\section*{Which walls can two ferroelastic domains share?}

\textbf{Student:} Two domains have different spontaneous strains. Why should any plane between them be free of stress?

\textbf{Lecturer:} Often there is such a plane, and sometimes there is none. Let $e^{(1)}$ and $e^{(2)}$ be the spontaneous strain tensors, measured from the parent phase in common axes, with $e_{12}$ half the engineering shear. Define
\begin{equation}
D=e^{(1)}-e^{(2)},\qquad D\neq 0 .
\label{eq:D}
\end{equation}
A rotation or reflection $R$ of the parent connects the states, $e^{(2)}=Re^{(1)}R^{T}$, so their traces agree and $\mathrm{tr}\,D=0$. The Fousek--Janovec--Sapriel result says that stress-free planar walls exist if and only if $\det D=0$. There are then exactly two, and they are perpendicular. A wall whose orientation symmetry fixes is called $W$. One whose orientation depends on the strain values is called $W'$ or $S$.

\textbf{Student:} I want a crystal to test that on.

\textbf{Lecturer:} As a model for monoclinic BiVO$_4$, assume a parent of point group $4/m$ that keeps $2/m$, with the twofold axis along the old fourfold axis, axis 3. Axes 1 and 2 are the other tetragonal axes. The group $2/m$ allows
\begin{equation}
e^{(1)}=\left(\begin{array}{ccc}p-\delta&\gamma&0\\ \gamma&p+\delta&0\\0&0&q\end{array}\right),
\label{eq:e1}
\end{equation}
and we take $\delta,\gamma>0$. The lost quarter turn about axis 3 exchanges the first two diagonal entries and reverses $\gamma$. Hence
\begin{equation}
D=2\left(\begin{array}{ccc}-\delta&\gamma&0\\ \gamma&\delta&0\\0&0&0\end{array}\right),
\label{eq:Dm}
\end{equation}
which has zero trace and zero determinant.

\section*{First derivation: matching lengths}

\textbf{Student:} What must match at the wall?

\textbf{Lecturer:} Lengths. A parent vector $x$ acquires the squared length $x^{T}x+2x^{T}e\,x$ to first order in strain. Both domains stretch each vector of the wall equally if
\begin{equation}
x^{T}Dx=0\quad\mbox{for every }x\mbox{ in the wall.}
\label{eq:q}
\end{equation}

\textbf{Student:} Equal lengths don't obviously give equal angles.

\textbf{Lecturer:} Take two wall vectors $t_1,t_2$ and apply (\ref{eq:q}) to $t_1$, $t_2$ and $t_1+t_2$. What remains is $t_1^{T}Dt_2=0$, so the scalar products agree too. The two faces are congruent, and a rigid rotation joins them while each domain keeps its spontaneous strain.

Now let $t_1,t_2$ be orthonormal in the wall and $n$ its unit normal. In this basis
\begin{equation}
D=\left(\begin{array}{ccc}0&0&\alpha\\0&0&\beta\\ \alpha&\beta&\kappa\end{array}\right),\qquad \det D=0 .
\label{eq:block}
\end{equation}

\textbf{Student:} You never used the trace.

\textbf{Lecturer:} Right: a zero determinant is necessary for any $D$. The trace is needed for the converse. If $\det D=0$ and $\mathrm{tr}\,D=0$ with $D\neq0$, the eigenvalues are $\lambda,0,-\lambda$ with $\lambda>0$. In coordinates $y_i$ along the eigenvectors,
\begin{equation}
x^{T}Dx=\lambda(y_1^2-y_3^2)=\lambda(y_1-y_3)(y_1+y_3).
\label{eq:factor}
\end{equation}
This vanishes on two planes and nowhere else. Their normals, $(1,0,-1)$ and $(1,0,1)$, are perpendicular.

\textbf{Student:} And without the trace condition?

\textbf{Lecturer:} Eigenvalues $\lambda,0,\lambda$ also give a zero determinant, but $\lambda(y_1^2+y_3^2)$ vanishes on a line, not on a plane.

\textbf{Student:} Perhaps domain states related by symmetry give $\det D=0$ automatically.

\textbf{Lecturer:} Here is a counterexample. Let a lost threefold rotation turn the diagonal strain $(e_a,e_b,e_c)$ into $(e_b,e_c,e_a)$. The trace of $D$ vanishes, but
\begin{equation}
\det D=(e_a-e_b)(e_b-e_c)(e_c-e_a).
\label{eq:three}
\end{equation}
With three different strains this is not zero, so these two states share no stress-free planar wall.

\textbf{Student:} When does symmetry fix a wall?

\textbf{Lecturer:} Suppose the lost operation is a mirror with unit normal $h$, or a twofold rotation about $h$. Both act on strain as
\begin{equation}
e^{(2)}=g\,e^{(1)}g,\qquad g=1-2hh^{T},
\label{eq:g}
\end{equation}
since the twofold rotation is $-g$ and the two signs cancel. If $x$ is perpendicular to $h$, then $gx=x$ and $x^{T}e^{(2)}x=x^{T}e^{(1)}x$. The plane perpendicular to $h$ is a wall whatever the strain values: a $W$ wall. With $h$ along axis 1,
\begin{equation}
x^{T}Dx=4x_1\left(e^{(1)}_{12}x_2+e^{(1)}_{13}x_3\right).
\label{eq:partner}
\end{equation}
The second factor gives the partner wall. It turns with the ratio of the two shears, unless the remaining symmetry fixes that ratio.

\textbf{Student:} So what happens in our $4/m$ model?

\textbf{Lecturer:} By (\ref{eq:Dm}), the condition reads $-\delta(x_1^2-x_2^2)+2\gamma x_1x_2=0$, with $x_3$ free. Both walls therefore contain axis 3. Let $\phi$ be the angle of a wall's trace in the 1--2 plane, measured from axis 1 towards axis 2. Then
\begin{equation}
\tan 2\phi=\frac{\delta}{\gamma}.
\label{eq:phi}
\end{equation}
One solution lies between 0 and 45 degrees, the other 90 degrees further on. The group $2/m$ leaves $\delta/\gamma$ free, so both walls are of type $W'$, or $S$.

\section*{Second derivation: continuous displacement}

\textbf{Student:} I'd trust that more if you didn't start from lengths.

\textbf{Lecturer:} Then start from displacements. Put the origin on the wall and let domain $k$ have displacement $U^{(k)}=G_kx$, plus a common translation. The symmetric part of $G_k$ is $e^{(k)}$, and its antisymmetric part is a small rotation. No gap or overlap means
\begin{equation}
(G_1-G_2)t=0\quad\mbox{for every }t\mbox{ in the wall.}
\label{eq:cont}
\end{equation}
A matrix that annihilates the whole wall plane acts through the normal component alone, so $G_1-G_2=an^{T}$ with $a=(G_1-G_2)n$. The symmetric part is
\begin{equation}
D=\frac{1}{2}\left(an^{T}+na^{T}\right).
\label{eq:rank}
\end{equation}

\textbf{Student:} Where does the determinant come from now?

\textbf{Lecturer:} Some nonzero vector is perpendicular to both $a$ and $n$. Equation (\ref{eq:rank}) sends it to zero, so $\det D=0$. The trace of (\ref{eq:rank}) is $a\cdot n$, so $a$ is perpendicular to $n$: the jump is a simple shear. With $\hat a=a/|a|$ we have $Dn=|a|\hat a/2$ and $D\hat a=|a|n/2$, and therefore
\begin{equation}
D(n\pm\hat a)=\pm\frac{|a|}{2}(n\pm\hat a).
\label{eq:eig}
\end{equation}
The nonzero eigenvalues are $\pm\lambda$ with $\lambda=|a|/2$, and their unit eigenvectors are $f_\pm=(n\pm\hat a)/\sqrt2$, up to sign. Every possible normal is thus $(f_++f_-)/\sqrt2$ or $(f_+-f_-)/\sqrt2$, again up to sign.

\textbf{Student:} That lists candidates. Do both work?

\textbf{Lecturer:} Given zero trace and zero determinant, $D=\lambda(f_+f_+^{T}-f_-f_-^{T})$. Choose
\begin{equation}
n=\frac{f_++f_-}{\sqrt2},\qquad a=\sqrt2\,\lambda\,(f_+-f_-).
\label{eq:build}
\end{equation}
Inserting these in (\ref{eq:rank}) returns $D$. Now set $G_2=e^{(2)}$ and $G_1=e^{(2)}+an^{T}$. The symmetric part of $G_1$ is $e^{(1)}$, and the displacement is continuous. Since (\ref{eq:rank}) is symmetric in $a$ and $n$, exchanging their directions gives the second wall, perpendicular to the first.

\textbf{Student:} Does this route find the $W$ walls as well?

\textbf{Lecturer:} Yes. Expanding $e^{(1)}-ge^{(1)}g$ for the operation $g=1-2hh^{T}$ gives
\begin{equation}
D=hm^{T}+mh^{T},\qquad m=2\left[e^{(1)}h-(h^{T}e^{(1)}h)\,h\right].
\label{eq:m}
\end{equation}
This is (\ref{eq:rank}) with $n=h$ and $a=2m$, for every $e^{(1)}$. The partner has its normal along $m$, which depends on the strain.

For the $4/m$ model, try $n=(-\sin\phi,\cos\phi,0)$ and $a=|a|(\cos\phi,\sin\phi,0)$. Matching (\ref{eq:rank}) to (\ref{eq:Dm}) requires
\begin{equation}
|a|\sin2\phi=4\delta,\qquad |a|\cos2\phi=4\gamma .
\label{eq:match}
\end{equation}
Division gives $\tan2\phi=\delta/\gamma$ again. Squaring and adding gives $|a|=4\sqrt{\delta^2+\gamma^2}$. The antisymmetric part of $an^{T}$ is the relative rotation of the domains, through the angle
\begin{equation}
\omega=\frac{|a|}{2}=2\sqrt{\delta^2+\gamma^2}.
\label{eq:omega}
\end{equation}

\section*{Does the wall turn with temperature?}

\textbf{Student:} The strains shrink on heating towards the transition. Must the wall turn?

\textbf{Lecturer:} Shrinking is not enough; the ratio $\delta/\gamma$ has to change. Assume an order parameter with $Q^2=1-T/T_c$ below $T_c$. The other domain state has $-Q$, and there $\delta$ and $\gamma$ change sign, so both are odd in $Q$. If both were proportional to $Q$, the angle would stay constant. Assume instead
\begin{equation}
\delta=\delta_1Q+\delta_3Q^3,\qquad \gamma=\gamma_1Q .
\label{eq:Q}
\end{equation}
Then
\begin{equation}
\tan2\phi=\frac{\delta_1+\delta_3(1-T/T_c)}{\gamma_1},\qquad
\frac{d\phi}{dT}=-\frac{\delta_3\gamma_1}{2T_c\left[\gamma_1^2+(\delta_1+\delta_3Q^2)^2\right]} .
\label{eq:slope}
\end{equation}

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} Assume $T_c=600$ K, $\delta_1=0.010$, $\delta_3=0.005$ and $\gamma_1=0.015$. At 300 K the model gives $\phi=19.9^\circ$, and at 450 K it gives $18.4^\circ$. As $T$ approaches $T_c$ from below, $\phi$ tends to $16.8^\circ$. The second wall stays perpendicular and turns by the same amount. The relative rotation of the domains at 300 K is $1.58^\circ$.

The wall turns only if the ratio $\delta/\gamma$ changes, as the plot of $\phi$ against temperature shows for $T_c=600$ K, $\delta_1=0.010$ and $\gamma_1=0.015$. With $\delta_3=0.005$ the angle falls steadily on heating towards $T_c$. With $\delta_3=0$ both strains still shrink, but the angle stays at $16.8^\circ$.

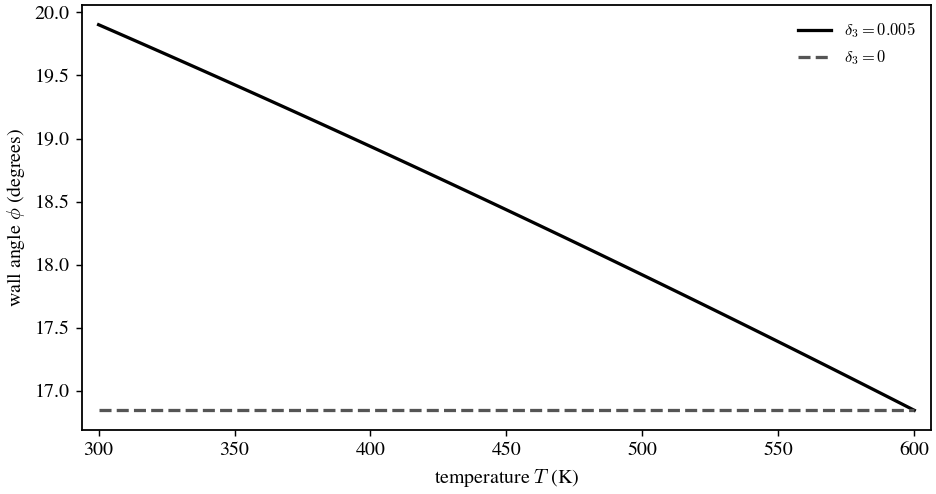

\section*{What each route assumes}

\textbf{Student:} What did the first derivation take for granted?

\textbf{Lecturer:} A planar wall, uniform strain in each domain, and strains small enough to keep first-order length changes. It also lets the domains rotate rigidly to bring the faces together. That rotation needn't be small, because it leaves lengths unchanged.

\textbf{Student:} And the second?

\textbf{Lecturer:} A planar wall, a displacement linear in position within each domain and continuous across the wall, and small displacement gradients. Here the rotations must be small as well as the strains, because the strain is taken as the symmetric part of the gradient. In return, the route supplies the relative rotation.

Both routes assume $D\neq0$, and both take $\mathrm{tr}\,D=0$ from the symmetry operation that connects the states. Neither uses elastic constants.